Setting and conventions

I take linear H4 with one orthogonalised 1s orbital on each atom, numbered 1 to 4 along the chain, and cut it at the centre into the blocks L = {1, 2} and R = {3, 4}. An orbital is empty, singly occupied with either spin, or doubly occupied, so each block has 16 occupation patterns, labelled l and r. In every determinant I write the creation operators in the order of the orbitals, ↑ before ↓ within an orbital. The operators of L then stand to the left of those of R, which fixes the fermionic signs and defines the product |l⟩|r⟩. A normalised full CI state is

Ψ = Σ_lr C_lr |l⟩|r⟩,  ‖C‖² = Σ_lr |C_lr|² = 1.

The CI tensor, with one index per orbital, has become a matrix, and I call its rank the rank of the state. By fidelity I mean the squared modulus of the overlap of two normalised states.

The general statement

The singular value decomposition gives C_lr = Σ_a U_la s_a V*_ra, with U and V unitary and s₁ ≥ s₂ ≥ … ≥ 0. With the orthonormal block states |L_a⟩ = Σ_l U_la |l⟩ and |R_a⟩ = Σ_r V*_ra |r⟩, I obtain the Schmidt decomposition

Ψ = Σ_a s_a |L_a⟩|R_a⟩,  Σ_a s_a² = 1.

An operator that acts within one block and conserves its electron number passes the creation operators of the other block without a sign. Its expectation value is therefore a trace with one of the block density matrices

ρ_L = C C† = Σ_a s_a² |L_a⟩⟨L_a|,
ρ_R = Cᵀ C* = Σ_a s_a² |R_a⟩⟨R_a|.

Both have the spectrum s_a².

Now let X be any coefficient matrix of rank at most D, and P the orthogonal projector on a D-dimensional space containing its columns. Since (1 − P)C and PC − X are orthogonal,

‖C − X‖² = ‖(1 − P)C‖² + ‖PC − X‖² ≥ 1 − tr(Pρ_L),  (1)

with equality for X = PC. Here tr(Pρ_L) = Σ_a p_a s_a², where the numbers p_a = ⟨L_a|P|L_a⟩ lie between 0 and 1 and add up to D. This sum is largest when p_a = 1 for the D largest weights. The best approximation and its squared norm error are thus

Ψ_D = Σ_(a≤D) s_a |L_a⟩|R_a⟩,  ε_D = Σ_(a>D) s_a².  (2)

If s_D > s_(D+1), the maximising projector is unique, and so is Ψ_D.

Both ⟨Ψ_D|Ψ_D⟩ and ⟨Ψ_D|Ψ⟩ equal 1 − ε_D. The renormalised state Φ_D = Ψ_D/√(1 − ε_D) therefore has the fidelity and squared distance

F_D = 1 − ε_D,  d_D² = ‖Ψ − Φ_D‖² = 2[1 − √(1 − ε_D)].  (3)

No normalised X of rank at most D does better, because the Cauchy–Schwarz inequality gives |tr(X†C)|² = |tr(X†PC)|² ≤ tr(Pρ_L) ≤ 1 − ε_D. A matrix product state with bond dimension D at the cut has rank at most D, so it obeys the same bound.

A model in closed form

I restrict the space to determinants with one electron in each orbital and assume the exchange Hamiltonian

H = J (S₁·S₂ + S₃·S₄) + K S₂·S₃,  J > 0, K > 0,

with spins in units of ħ. Each block keeps four patterns: ↑↑, ↑↓, ↓↑, ↓↓. The singlet of a two-atom chain has two equal weights, so four atoms form the smallest even chain of this kind in which the ordering in (2) can matter.

The chain is connected, bipartite and antiferromagnetic with equal sublattices, so by the Lieb–Mattis theorem its ground state is a nondegenerate singlet. On each block I use the singlet σ = (↑↓ − ↓↑)/√2 and the triplet τ₊ = ↑↑, τ₀ = (↑↓ + ↓↑)/√2, τ₋ = ↓↓. The four spins have two total singlets,

A = |σ⟩|σ⟩,
B = (|τ₊⟩|τ₋⟩ − |τ₀⟩|τ₀⟩ + |τ₋⟩|τ₊⟩)/√3.

The term in J is diagonal, with the value −3J/2 on A and J/2 on B. The z part of S₂·S₃ turns A into −|τ₀⟩|τ₀⟩/4 and the spin-flip parts add (|τ₊⟩|τ₋⟩ + |τ₋⟩|τ₊⟩)/4, so S₂·S₃ A = (√3/4)B. Between triplet states S₂ and S₃ act as half the block spins S_L and S_R. Since S_L·S_R = −2 on B, I get ⟨B|S₂·S₃|B⟩ = −1/2. Hence

H_AA = −3J/2,  H_BB = (J − K)/2,  H_AB = (√3/4)K.

The lower root and its eigenvector are

E₀ = −J/2 − K/4 − W,  W = √(J² − JK/2 + K²/4),
Ψ = cos θ A − sin θ B,
cos 2θ = (J − K/4)/W,  sin 2θ = (√3/4)K/W.

Because cot 2θ = (4J/K − 1)/√3 exceeds −1/√3, the angle lies in 0 < θ < π/3. With c = cos θ and q = (sin θ)/√3, this means c > q > 0, and normalisation reads c² + 3q² = 1.

Expanding in determinants, with the patterns of L as rows and those of R as columns, I find C:

        ↑↑     ↑↓           ↓↑           ↓↓
  ↑↑    0      0            0            −q
  ↑↓    0      (c + q)/2    (q − c)/2    0
  ↓↑    0      (q − c)/2    (c + q)/2    0
  ↓↓    −q     0            0            0

The central 2 × 2 block has the eigenvalue c on σ and q on τ₀. Each corner contributes a singular value q, its sign going into the right-hand state. The Schmidt decomposition is

Ψ = c |σ⟩|σ⟩ + q |τ₀⟩|τ₀⟩ + q |τ₊⟩(−|τ₋⟩) + q |τ₋⟩(−|τ₊⟩),

with s₁ = c and s₂ = s₃ = s₄ = q. Multiplying out the matrices gives, on the four patterns,

ρ_L = ρ_R = q² 1 + (c² − q²)|σ⟩⟨σ|,

whose eigenvalues c², q², q², q² are the s_a², as required.

Comparison with the general bound

In this model I can evaluate (1) for every projector of rank D on the four patterns:

tr(Pρ_L) = D q² + (c² − q²)⟨σ|P|σ⟩.  (4)

Since c > q, the maximum is reached when the retained space contains σ. Then

ε_D = (4 − D) q²,  F_D = c² + (D − 1) q²,  D = 1, …, 4,

in agreement with (2) and (3). Retaining the single pattern ↑↓ instead of σ gives ⟨σ|P|σ⟩ = 1/2 and the lower fidelity (c² + q²)/2 at the same rank 1.

Equation (4) does not depend on which triplet directions are retained, so the optimum is not unique for D = 2 and 3. None of these optima is a singlet, because a combination of A and B that contains A has rank 1 or 4. For definiteness I keep σ, τ₀ at D = 2 and σ, τ₊, τ₋ at D = 3. The squared total spin S² annihilates A, and has the expectation value 4 in |τ₀⟩|τ₀⟩ and 2 in (|τ₊⟩|τ₋⟩ + |τ₋⟩|τ₊⟩)/√2. Both choices therefore give ⟨S²⟩ = 4q²/F_D. To preserve the spin I have to keep or drop the triplet as a whole.

At D = 1 the renormalised state is A, and its energy error is 2W times the discarded weight:

ΔE = −3J/2 − E₀ = W − J + K/4 = 2W sin²θ = 2W ε₁.

Numbers

I assume J = 1 eV and first take K = J. Then W = (√3/2)J, θ = π/12 and E₀ = −1.616 eV. The weights are

s₁² = (2 + √3)/4 = 0.9330,
s₂² = s₃² = s₄² = (2 − √3)/12 = 0.0223.

  D    ε_D       F_D       d_D²      ⟨S²⟩
  1    0.0670    0.9330    0.0681    0
  2    0.0447    0.9553    0.0452    0.0935
  3    0.0223    0.9777    0.0225    0.0914
  4    0         1         0         0

Retaining the pattern ↑↓ gives a fidelity of 0.4777, against 0.9330 for the leading Schmidt state.

For three assumed ratios K/J at the same J, the model gives:

  K/J    s₁²       s₂²       ε₁        ΔE (eV)
  0.5    0.9854    0.0049    0.0146    0.0264
  1      0.9330    0.0223    0.0670    0.1160
  2      0.7500    0.0833    0.2500    0.5000

The limits follow from ε₁ = [1 − (J − K/4)/W]/2. For K/J → 0 the leading term is ε₁ = (3/64)(K/J)², and the state tends to the product of two pair singlets. For K/J → ∞, ε₁ tends to 3/4, all four weights tend to 1/4, and the best fidelity at rank D tends to D/4.

The discarded weight stays small while the central bond is the weaker one, and rises steeply once K exceeds J. I plot ε_D = (4 − D)q² for D = 1, 2 and 3 against K/J, the only parameter on which it depends, on a logarithmic axis. The three curves keep the ratio 3 : 2 : 1 throughout, because the triplet weights are equal, and level off towards 3/4, 1/2 and 1/4 when the central bond dominates.

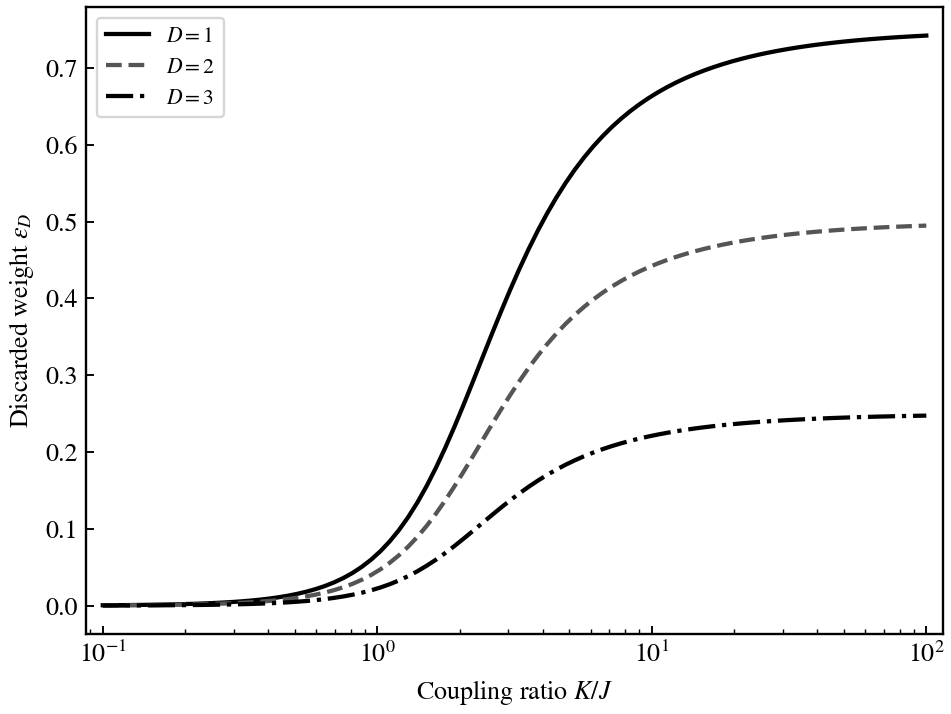

Equations (1) to (3) rest on orthonormal orbitals, a fixed bipartition and a normalised state. The closed forms and the numbers rest in addition on single occupancy and on the nearest-neighbour exchange Hamiltonian with positive J and K.